# When is the deflection of a boron ion by a silicon atom classical?

## Problem

A boron ion ($Z_1$ = 5, $M_1$ = 11 amu) with kinetic energy $E$ = 10 keV passes a free silicon atom at rest ($Z_2$ = 14, $M_2$ = 28 amu). The collision is elastic and nonrelativistic. Model the interaction by the repulsive screened Coulomb potential

$$V(r)=\frac{A}{r}\,e^{-r/a},\qquad A=Z_1Z_2e^2 .$$

In $A$, the symbol $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$, so that $e^2$ = 1.440 eV nm. The screening length is an assumed parameter, $a$ = 0.016 nm. The atom counts as displaced if it receives more than an assumed threshold energy $T_d$ = 15 eV. Results that depend on $a$ or $T_d$ belong to this model.

Use $\hbar$ = 1.055 × 10⁻³⁴ J s. The atomic mass unit is 1.661 × 10⁻²⁷ kg and the electronvolt is 1.602 × 10⁻¹⁹ J.

1. Derive the smallest angular uncertainty of a wave packet scattered at impact parameter $p$, and from it a criterion for a classical deflection.
2. Evaluate the criterion for the unscreened potential.
3. With screening, find the impact parameter at which the uncertainty equals the deflection, together with the angle and the recoil energy there.
4. Decide whether a collision that transfers $T_d$ is classical.
5. Repeat part 3 at 100 keV.

**Conventions and premises.** The angle $\Theta(p)$ is the deflection in the centre-of-mass frame, in radians, positive for repulsion, and $\Theta'=d\Theta/dp$. The solution rests on three premises.

- **Impulse approximation.** The deflection is small, $\Theta\ll1$. During the passage the relative coordinate advances along $z$ at constant speed, with its transverse part held fixed.
- **Uncorrelated packet.** The packet meets the atom as a real Gaussian in the transverse coordinate $y$ that lies in the scattering plane. Angular uncertainty means the root-mean-square spread of directions in that plane.
- **Narrow packet.** The function $\Theta(p)$ is taken as linear across the packet.

At each prompt, write down your prediction before reading on.

## Solution

### Step 1. Reduce the collision to one body

> **Predict.** Which mass and which speed fix the wavelength that matters for the deflection?

The potential depends on the separation of the two particles, so the scattered wave is that of the relative motion. Its mass is the reduced mass $\mu$. Its speed is the relative speed $v$, which equals the laboratory speed of the ion because the atom starts at rest.

- Speed: $v=\sqrt{2E/M_1}$, with $E$ = 1.60 × 10⁻¹⁵ J and $M_1$ = 1.83 × 10⁻²⁶ kg, gives $v$ = 4.19 × 10⁵ m/s.
- Reduced mass: $\mu=M_1M_2/(M_1+M_2)$ = 7.90 amu = 1.31 × 10⁻²⁶ kg.
- Energy of relative motion: $E_c=\mu v^2/2$ = 7.18 keV.

Two lengths follow. The reduced wavelength is

$\bar\lambda=\hbar/(\mu v)$ = (1.05 × 10⁻³⁴ J s)/(5.49 × 10⁻²¹ kg m/s) = 1.92 × 10⁻⁵ nm.

The collision diameter, at which the unscreened potential equals $E_c$, is

$b=A/E_c$ = (101 eV nm)/(7180 eV) = 0.0140 nm.

### Step 2. Find the classical deflection

The transverse momentum gained is the time integral of the transverse force. With $dt=dz/v$, division by the momentum $\mu v$ gives

$$\Theta(p)=-\frac{1}{\mu v^2}\,\frac{d}{dp}\int_{-\infty}^{\infty}V\!\left(\sqrt{p^2+z^2}\right)dz. \tag{1}$$

### Step 3. Send a packet along the same path

> **Predict.** A narrower packet has a better defined impact parameter. Does its direction after the collision become sharper without limit?

Measure $y$ from the impact parameter $p$ and take the normalised packet

$$\psi(y)=(2\pi\sigma^2)^{-1/4}\,e^{-y^2/4\sigma^2},\qquad \langle y\rangle=0,\quad\langle y^2\rangle=\sigma^2 .$$

In the impulse approximation the passage multiplies $\psi$ by $e^{i\chi}$, where $\chi=-(\hbar v)^{-1}\int V\,dz$ is evaluated at impact parameter $p+y$. Comparison with (1) shows that $d\chi/dy=\Theta(p+y)/\bar\lambda$. For a narrow packet this is $(\Theta+\Theta'y)/\bar\lambda$.

The operator for the direction of flight is the transverse momentum divided by $\mu v$, namely $\hat\theta=-i\bar\lambda\,\partial/\partial y$. Acting on the outgoing packet $\phi=\psi e^{i\chi}$, it gives

$$(\hat\theta-\Theta)\,\phi=\left(\Theta'+\frac{i\bar\lambda}{2\sigma^2}\right)y\,\phi .$$

Since $\langle y\rangle=0$, the mean direction is the classical angle $\Theta$. The variance is the integral of the squared modulus of the right-hand side:

$$\delta\Theta^2=\frac{\bar\lambda^2}{4\sigma^2}+\Theta'^2\sigma^2 . \tag{2}$$

The first term is diffraction, and it grows as the packet narrows. The second is the spread of classical angles across the packet, and it grows as the packet widens. Narrowing the packet therefore cannot sharpen the direction without limit.

### Step 4. Choose the best width

> **Predict.** How do the two terms of (2) compare at the minimum? Which power of $\hbar$ does the minimum carry?

Complete the square:

$$\delta\Theta^2=\left(\frac{\bar\lambda}{2\sigma}-|\Theta'|\,\sigma\right)^2+\bar\lambda\,|\Theta'| .$$

The bracket vanishes when the two terms of (2) are equal. The best width $\sigma_0$ and the minimum variance, which is linear in $\hbar$, are

$$\sigma_0^2=\frac{\bar\lambda}{2|\Theta'|},\qquad \delta\Theta_{\min}^2=\frac{\hbar}{\mu v}\left|\frac{d\Theta}{dp}\right| . \tag{3}$$

We call a deflection classical when it is much larger than this uncertainty. That is the **Bohr–Lindhard criterion**, the answer to part 1:

$$\boxed{\,Q\equiv\frac{\Theta^2}{\delta\Theta_{\min}^2}=\frac{\Theta^2}{\bar\lambda\,|d\Theta/dp|}\gg1\,} \tag{4}$$

The length $\bar\lambda$ cancels the inverse length in $d\Theta/dp$, so $Q$ is a pure number. The relative uncertainty of the angle is $Q^{-1/2}$.

Let $\ell=\Theta/|\Theta'|$ be the length over which the deflection changes. Equations (3) and (4) give $\sigma_0=\ell/\sqrt{2Q}$, so a large $Q$ also makes the best packet narrow on that scale.

### Step 5. Apply the criterion without screening

> **Predict.** Both the deflection and its uncertainty fall with increasing $p$. For $V=A/r$, which falls faster?

Differentiating under the integral in (1) gives

$$\Theta=\frac{A}{\mu v^2}\int_{-\infty}^{\infty}\frac{p\,dz}{(p^2+z^2)^{3/2}}=\frac{b}{p},\qquad |\Theta'|=\frac{b}{p^2}.$$

Thus $\delta\Theta_{\min}=\sqrt{\bar\lambda b}/p$ falls at the same rate as $\Theta$, and $p$ cancels from (4):

$$Q=\frac{b}{\bar\lambda}=\frac{2Z_1Z_2e^2}{\hbar v}\equiv\kappa . \tag{5}$$

The single condition $\kappa\gg1$ covers every small angle. For part 2,

$\kappa$ = (0.0140 nm)/(1.92 × 10⁻⁵ nm) = 731.

Each small unscreened deflection is therefore classical, with a relative uncertainty of 3.7 %.

### Step 6. Restore the screening

> **Predict.** At large $p$ the screened deflection decays exponentially. What then happens to the ratio of $\Theta^2$ to $|\Theta'|$?

Put $x=p/a$ and use the modified Bessel functions

$$K_n(x)=\int_0^\infty e^{-x\cosh u}\cosh(nu)\,du .$$

The substitution $z=p\sinh u$ gives $r=p\cosh u$ and $dz/r=du$, so that $\frac{1}{2}\int V\,dz=AK_0(x)$. The derivatives needed are $dK_0/dx=-K_1$ and

$$D(x)\equiv-\frac{dK_1}{dx}=\int_0^\infty e^{-x\cosh u}\cosh^2u\,du=K_0+\frac{K_1}{x}.$$

Equations (1) and (4) become

$$\Theta=\frac{b}{a}K_1(x),\qquad |\Theta'|=\frac{b}{a^2}D(x),\qquad Q=\kappa\,g(x),\quad g=\frac{K_1^2}{D}. \tag{6}$$

As $x\to0$, $K_1\sim1/x$ and $D\sim1/x^2$, so $g\to1$ and (5) is recovered. At large $x$, the functions $K_0$, $K_1$ and $D$ share one leading form, and hence

$$g(x)\sim\sqrt{\frac{\pi}{2x}}\;e^{-x}. \tag{7}$$

The numerator of $Q$ carries the exponential twice and the denominator carries it once. **With this screening the criterion fails at large $p$, however large $\kappa$ is.**

To see that $g$ falls monotonically, differentiate $1/g$ and use Bessel's equation, $d^2K_1/dx^2=(1+1/x^2)K_1+D/x$:

$$\frac{d}{dx}\frac1g=\frac{2K_0^2+3K_0K_1/x-K_1^2}{K_1^3}.$$

The Cauchy–Schwarz inequality applied to the integrals above gives $K_1^2\le K_0D=K_0^2+K_0K_1/x$, so the numerator is positive. For $\kappa>1$ the equation $Q=1$ therefore has a single root.

Here $b/a$ = 0.877, and (6) would give $\Theta$ = 0.53 rad at $p=a$. To keep the angles small, the table starts at twice this impact parameter.

| $p/a$ | $p$ (nm) | $\Theta$ (mrad) | $\delta\Theta_{\min}$ (mrad) | $Q$ | $\sigma_0/a$ |
|---|---|---|---|---|---|
| 2 | 0.0320 | 123 | 13.9 | 77.8 | 0.0610 |
| 3 | 0.0480 | 35.2 | 7.12 | 24.5 | 0.119 |
| 4 | 0.0640 | 11.0 | 3.88 | 7.98 | 0.219 |
| 5 | 0.0800 | 3.55 | 2.18 | 2.66 | 0.390 |
| 6 | 0.0960 | 1.18 | 1.24 | 0.900 | 0.682 |

### Step 7. Locate the boundary

> **Predict.** The table places $Q=1$ between $5a$ and $6a$. Which ratio of the lengths $\bar\lambda$, $b$ and $a$ sets the angle there?

Solving $\kappa g(x_*)=1$ numerically gives $x_*$ = 5.90, so that

$p_*=x_*a$ = 5.90 × 0.016 nm = 0.0944 nm.

At this point $\sigma_0=\ell/\sqrt2$ = 0.65 $a$. The narrow-packet premise thus gives out together with the criterion, and $p_*$ marks the scale of the boundary rather than a sharp edge.

Dividing the condition $\Theta^2=\bar\lambda|\Theta'|$ by $\Theta$ gives

$$\Theta_*=\frac{\bar\lambda}{a}\,f,\qquad f=\frac{D(x_*)}{K_1(x_*)} . \tag{8}$$

The factor $f$ tends to 1 at large $x_*$, so the boundary angle is set by $\bar\lambda/a$, the diffraction angle of an object of size $a$. With $\bar\lambda/a$ = 1.20 mrad and $f$ = 1.09, the angle is $\Theta_*$ = 1.31 mrad.

An elastic deflection through $\Theta$ gives the atom a momentum $2\mu v\sin(\Theta/2)$. Squaring and dividing by $2M_2$ gives its recoil energy:

$$T=T_{\max}\sin^2\frac{\Theta}{2},\qquad T_{\max}=\frac{4M_1M_2}{(M_1+M_2)^2}\,E . \tag{9}$$

At small angles this is $T=(\mu v\Theta)^2/2M_2$. Inserting (8), with $\mu v\bar\lambda=\hbar$, yields

$$T_*=\frac{\hbar^2}{2M_2a^2}\,f^2 . \tag{10}$$

For $M_2$ = 4.65 × 10⁻²⁶ kg and $a$ = 1.60 × 10⁻¹¹ m, the prefactor is 4.67 × 10⁻²² J = 2.92 meV. Hence $T_*$ = 3.49 meV, which completes part 3.

### Step 8. Test a displacing collision

> **Predict.** Compare $T_*$ with $T_d$. On which side of $p_*$ does a displacing collision lie?

The energy $T_*$ is less than a thousandth of $T_d$. Since the deflection falls with increasing $p$, a displacing collision lies inside $p_*$.

Equation (9) gives $T_{\max}$ = 8100 eV, and the threshold angle is

$\Theta_d=2\arcsin\sqrt{T_d/T_{\max}}$ = 0.0861 rad.

By (6), $K_1(x_d)=a\Theta_d/b$ = 0.0981. The root is $x_d$ = 2.27, or $p_d$ = 0.0364 nm, where the slope is $|\Theta'|$ = 6.84 nm⁻¹. Equation (3) then gives a best width $\sigma_0$ = 0.00118 nm and

$\delta\Theta_{\min}^2$ = (1.92 × 10⁻⁵ nm)(6.84 nm⁻¹) = 1.31 × 10⁻⁴ rad².

With $\Theta_d^2$ = 0.00741 rad², the criterion reads $Q$ = 56.

For part 4, the threshold collision of the model is classical, with a relative angular uncertainty of 13 %. Screening has lowered $Q$ to less than a tenth of $\kappa$. Because $g$ is monotonic, every small-angle collision that transfers more than $T_d$ has a larger $Q$.

### Step 9. Raise the energy

> **Predict.** At 100 keV the wavelength is shorter. Does the classical range of impact parameters grow or shrink?

It shrinks. The wavelength falls as $E^{-1/2}$, but $b$ falls as $E^{-1}$, so $\kappa=b/\bar\lambda$ falls as $E^{-1/2}$. Setting $\kappa g=1$ in the large-$x$ form (7) gives

$$x_*+\frac{1}{2}\ln x_*\approx\ln\kappa+\frac{1}{2}\ln\frac{\pi}{2},$$

so the boundary moves inward logarithmically with energy. Solving the full equation $\kappa g(x_*)=1$ with the same $a$ answers part 5:

| $E$ (keV) | $\kappa$ | $p_*$ (nm) | $\Theta_*$ (mrad) | $T_*$ (meV) |
|---|---|---|---|---|
| 10 | 731 | 0.0944 | 1.31 | 3.49 |
| 100 | 231 | 0.0775 | 0.424 | 3.64 |

The tenfold rise in energy moves the boundary inward by about one screening length. The recoil energy at the boundary changes by less than a tenth, because the ion energy enters (10) through $f$ alone. At both energies, the classical description of the model ends where the momentum transfer has fallen to about $\hbar/a$.

The ratio $Q=\kappa\,g(p/a)$ is plotted against the impact parameter for both energies, with $a$ = 0.016 nm held fixed. Without screening it would stay at $\kappa$; with screening it falls almost exponentially and crosses $Q=1$ at $p/a$ = 5.90 for 10 keV and at $p/a$ = 4.84 for 100 keV. The threshold collision at 10 keV, marked at $p_d$, lies well on the classical side, with $Q$ = 56.

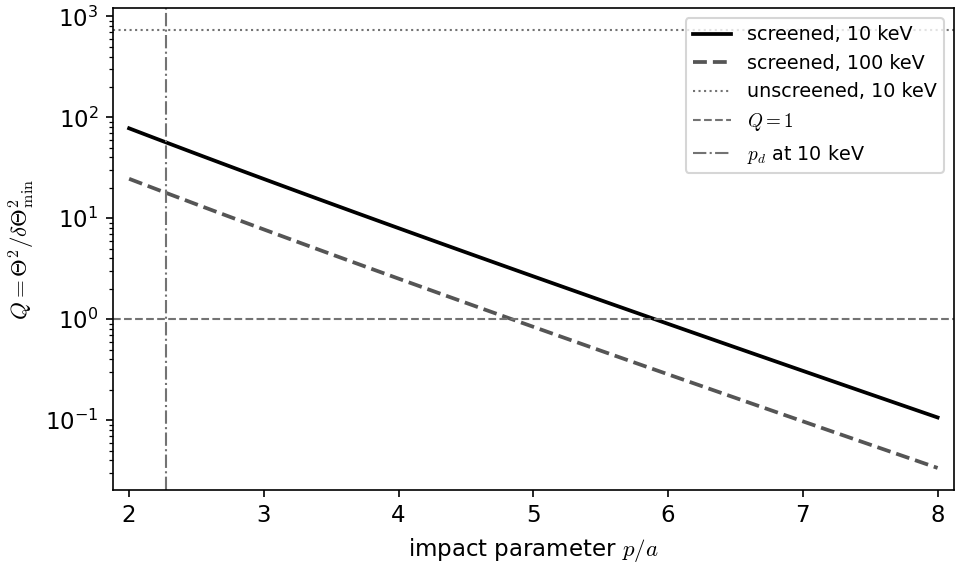

